End loss in a hot-wall wafer stack: response to pitch, diameter, temperature and end shielding

Question

A hot-wall reactor at Tw = 1800 K holds a coaxial stack of SiC wafers of diameter D = 100 mm at pitch p = 15 mm. The end of the stack faces a colder surface and loses heat to it. A wafer is rejected if it is more than δ = 1 K colder than the wall. How do the number of rejected wafers and the length of the cold zone respond to each of these changes, made one at a time?

(a) The pitch is halved to 7.5 mm.
(b) The diameter is doubled to 200 mm.
(c) The wall temperature is raised to 2000 K.
(d) The end wafer's view of the cold surface is halved.

Predict sign and size by reasoning, then calculate.

The model

Each wafer is taken as a black, opaque disc of zero thickness with one uniform temperature. The wall is black and isothermal. The state is steady, the gas is transparent, and heat moves by radiation alone. The stack is semi-infinite, with wafers numbered n = 0, 1, 2, … from the end.

The cold surface is a black coaxial disc no wider than the wafers, so wafer 0 hides it from all the others. We assume that its temperature is Tc = 1400 K and that the outer face of wafer 0 sees it with view factor G = 0.4. The view factor is the fraction of the radiation leaving a face that reaches the named surface. Tc stays fixed throughout, and G stays fixed except in (d). No property of SiC enters, and all results are those of this model.

The decay law

Each inward face of a wafer sees its neighbour with view factor F and the wall with view factor 1 − F. For equal coaxial discs the standard formula is

F = (√(1 + s²) − s)², with s = p/D.  (1)

An interior wafer emits σTₙ⁴ per unit area from each of its two faces, σ being the Stefan–Boltzmann constant. By reciprocity of view factors, emission equals absorption when

2Tₙ⁴ = F(Tₙ₋₁⁴ + Tₙ₊₁⁴) + 2(1 − F)Tw⁴.

Define the deficit uₙ = Tw⁴ − Tₙ⁴. The wall term cancels, leaving an equation that is linear without any expansion in temperature:

2uₙ = F(uₙ₋₁ + uₙ₊₁).  (2)

Trying uₙ ∝ mⁿ gives Fm² − 2m + F = 0. The two roots have product 1. The larger would make the deficit grow without bound along the stack, so

uₙ = u₀mⁿ, with m = (1 − √(1 − F²))/F.  (3)

Write m = exp(−κ). The quadratic then reads cosh κ = 1/F. The deficit falls by a factor e over 1/κ wafers, that is, over the penetration length L = p/κ.

The end wafer sets the amplitude. Its balance is 2u₀ = Fu₁ + G(Tw⁴ − Tc⁴), and u₁ = mu₀ gives

u₀ = G(Tw⁴ − Tc⁴)/(1 + √(1 − F²)).  (4)

The temperature shortfall of wafer n is ΔTₙ = Tw − (Tw⁴ − uₙ)^(1/4). It equals δ when the deficit equals uδ = Tw⁴ − (Tw − δ)⁴. The decay curve crosses this value at the wafer number n* and the depth z* given by

n* = ln(u₀/uδ)/κ,  z* = n*p = L ln(u₀/uδ).  (5)

We call z* the length of the cold zone. Wafers with n < n* are rejected, so their number N is n* rounded up.

In the reference case F = 0.742, m = 0.444 and κ = 0.812. The first three wafers are 72.6 K, 31.1 K and 13.6 K too cold. Wafer 5 is 1.18 K too cold and fails, while wafer 6, at 0.523 K, passes.

Prediction by reasoning

Equation (5) separates two effects. The decay rate κ is set by the ratio p/D. The temperatures and G enter through a logarithm.

To find how κ responds, put s = sinh a. Equation (1) becomes F = exp(−2a), so ln cosh κ = 2a. Differentiation gives the sensitivity

η = d ln κ/d ln s = 2 tanh a/(κ tanh κ).  (6)

This is positive. It is also less than 1, because

2 tanh a < 2a = ln cosh κ < κ tanh κ.

The last inequality holds because κ tanh κ − ln cosh κ starts from zero and has the positive derivative κ/cosh²κ. For a tight stack, s → 0, the relation ln cosh κ = 2a reduces to κ²/2 ≈ 2s. Then η → 1/2 and L ≈ √(pD)/2. In the reference case η = 0.545, and we hold it at that value for the estimates.

(a) Half the pitch. Each wafer sees more of its neighbours and less of the wall that reheats it, so the deficit survives through more wafers. The decay count 1/κ should grow by a factor of about 2^η = 1.46. Each step is half as long, however, so L should change by a factor of about 2^(η−1) = 0.729. Since 0 < η < 1, these two responses have opposite signs at any pitch. Equation (4) shows that u₀ rises with F, so n* must rise. For z*, the shorter L competes with the larger logarithm, and the calculation has to decide.

(b) Twice the diameter. The ratio p/D is the same as in (a), so every wafer has the same temperature as in (a). The pitch is now unchanged, so L should grow by a factor of about 1.46. Both n* and z* rise.

(c) A hotter wall. Temperature appears in neither (1) nor (2), so m and L stay the same. To first order in δ/Tw we have uδ = 4Tw³δ, and u₀/uδ is proportional to Tw − Tc⁴/Tw³. This increases with Tw, here by a factor of 1.33. Taking its logarithm and dividing by κ predicts a rise in n* of 0.35.

(d) Half the view of the cold surface. Again m and L stay the same. Every deficit uₙ is halved, so n* falls by (ln 2)/κ = 0.85.

Calculation

Equations (1) and (3) to (5) give the following values.

Case | F | m | L (mm) | ΔT₀ (K) | n* | N | z* (mm)
Reference | 0.742 | 0.444 | 18.5 | 72.6 | 5.20 | 6 | 78.0
(a) Half pitch | 0.861 | 0.571 | 13.4 | 80.9 | 7.71 | 8 | 57.8
(b) Double diameter | 0.861 | 0.571 | 26.7 | 80.9 | 7.71 | 8 | 116
(c) Hotter wall | 0.742 | 0.444 | 18.5 | 97.9 | 5.55 | 6 | 83.3
(d) Half G | 0.742 | 0.444 | 18.5 | 35.2 | 4.35 | 5 | 65.2

In (a) the decay count 1/κ grows by a factor of 1.45, against the estimate of 1.46, and L changes by a factor of 0.724, against 0.729. The end deficit u₀ rises by 11 percent, which is too little to offset the shorter L. The cold zone shrinks by 26 percent even though it contains more rejected wafers.

In (b) the same number of wafers is rejected as in (a), but the cold zone is twice as long as in (a) and 48 percent longer than in the reference case.

In (c) n* rises by 0.35, as predicted. The end wafer falls further below the wall temperature, but the shift in n* does not carry it past a whole number, so N is unchanged.

In (d) n* falls by 0.85, which recovers one wafer. Each further halving of G lowers n* by the same amount, until the end wafer itself meets the tolerance.

How far into the stack does the cold reach in each case? The plot shows the shortfall ΔT against the depth z = np, with n treated as continuous and Tc = 1400 K throughout, and each curve crosses the tolerance δ = 1 K at its own z*. A hotter wall or a halved G leaves L unchanged and shifts the curve almost parallel to the reference, whereas halving the pitch steepens it and doubling the diameter flattens it.

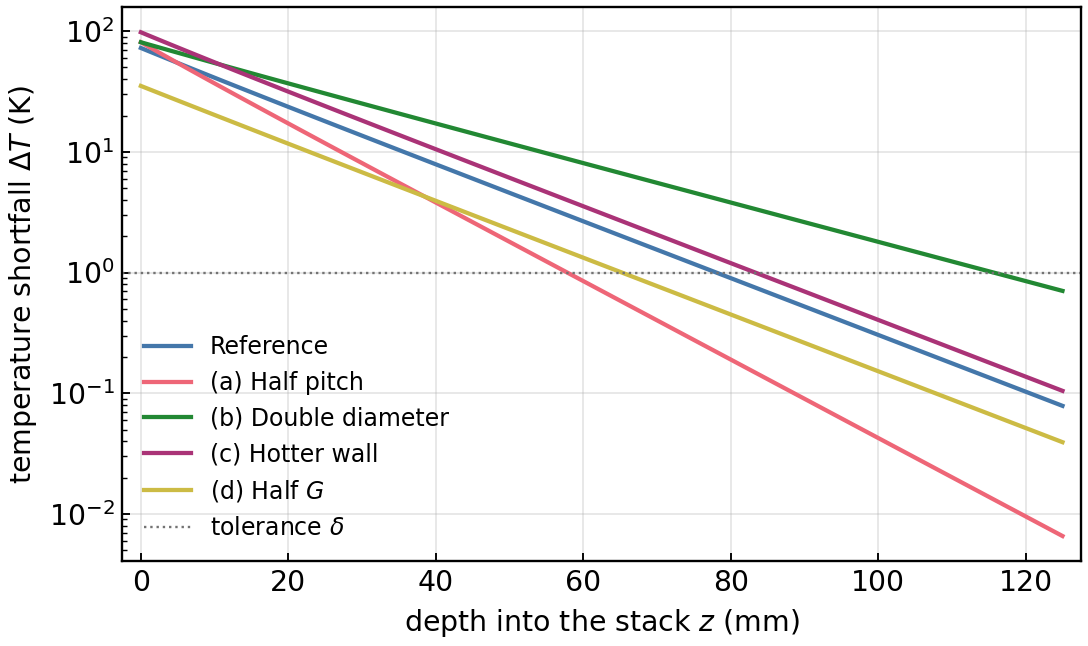

